# Choosing the energy step for phase unwrapping

**Problem.** An electron scatters from a target through an isolated resonance at energy $E_r$ with width $\Gamma_r$. The resonance adds a phase $\delta_r=\frac{\pi}{2}+\arctan\frac{2(E-E_r)}{\Gamma_r}$ to the sum of the scattering phases. A program obtains this phase only modulo $\pi$. At each new energy it therefore adds whichever multiple of $\pi$ brings the value closest to the previous one.

The data sheet shows the result for three grids, with the slowly varying background left out. The grey curves are the allowed branches, and the starting branch of each run is arbitrary.

(a) What happened in the yellow run?
(b) Why did the black run, with the same step, succeed?
(c) How often does a step of $1.25\,\Gamma_r$ fail if the grid is placed at random?

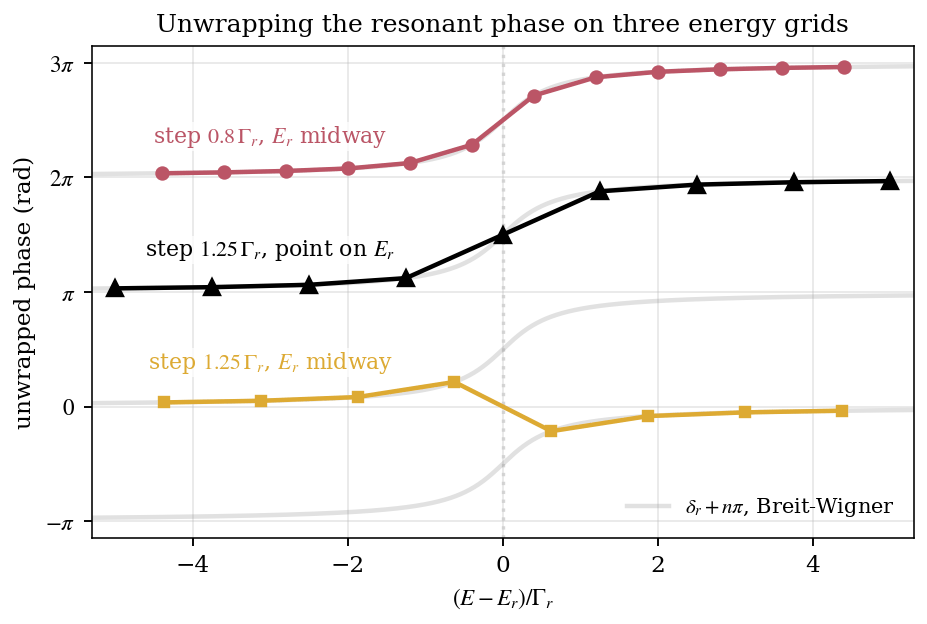

**Solution.**

**(a)** Every yellow square lies on a grey curve, so each phase is correct modulo $\pi$. The fault is in one link, the one that crosses the dotted line. It runs from about $+0.2\pi$ to $-0.2\pi$, a drop of $0.4\pi$. Staying on the original grey curve would have meant a rise of about $\pi-0.4\pi=0.6\pi$. The program takes the shorter move, so it goes down. Any true rise above $\pi/2$ is lost in this way.

**(b)** Let the two grid points on either side of $E_r$ lie $p$ and $q$ widths from it. The true rise between them is $\arctan 2p+\arctan 2q$. This exceeds $\pi/2$ when $2p>1/(2q)$, so the link fails if

$$pq>\tfrac14 .$$

- Yellow: $0.625\times0.625\approx0.39$, which fails.
- Red: $0.4\times0.4=0.16$, which is safe.
- Black: read $p$ for the triangle nearest the dotted line. The product follows at once, whatever $q$ is.

The black grid splits the climb into two links, each less than $\pi/2$.

**(c)** Set $p+q=1.25$. The limit $p(1.25-p)=0.25$ has the solutions $p=0.25$ and $p=1$. Failure occurs for every $p$ between them, a fraction $0.75/1.25=60\%$ of all placements. The black run owes its success to its position.

For a general step of $s$ widths, the largest possible product is $s^2/4$, reached when $E_r$ is midway. A step with $s<1$ is therefore safe wherever the grid falls.

**Check on the sheet.** Measure the middle red link and compare it with the yellow drop. They match in size, with opposite signs, because $0.8\times1.25=1$ and $\arctan s+\arctan(1/s)=\pi/2$. A step that is too coarse by some factor thus produces a fall just as large as the honest rise from a step that is fine by the same factor. The size of a jump can't reveal the error, but its direction can: this resonant phase only rises with energy.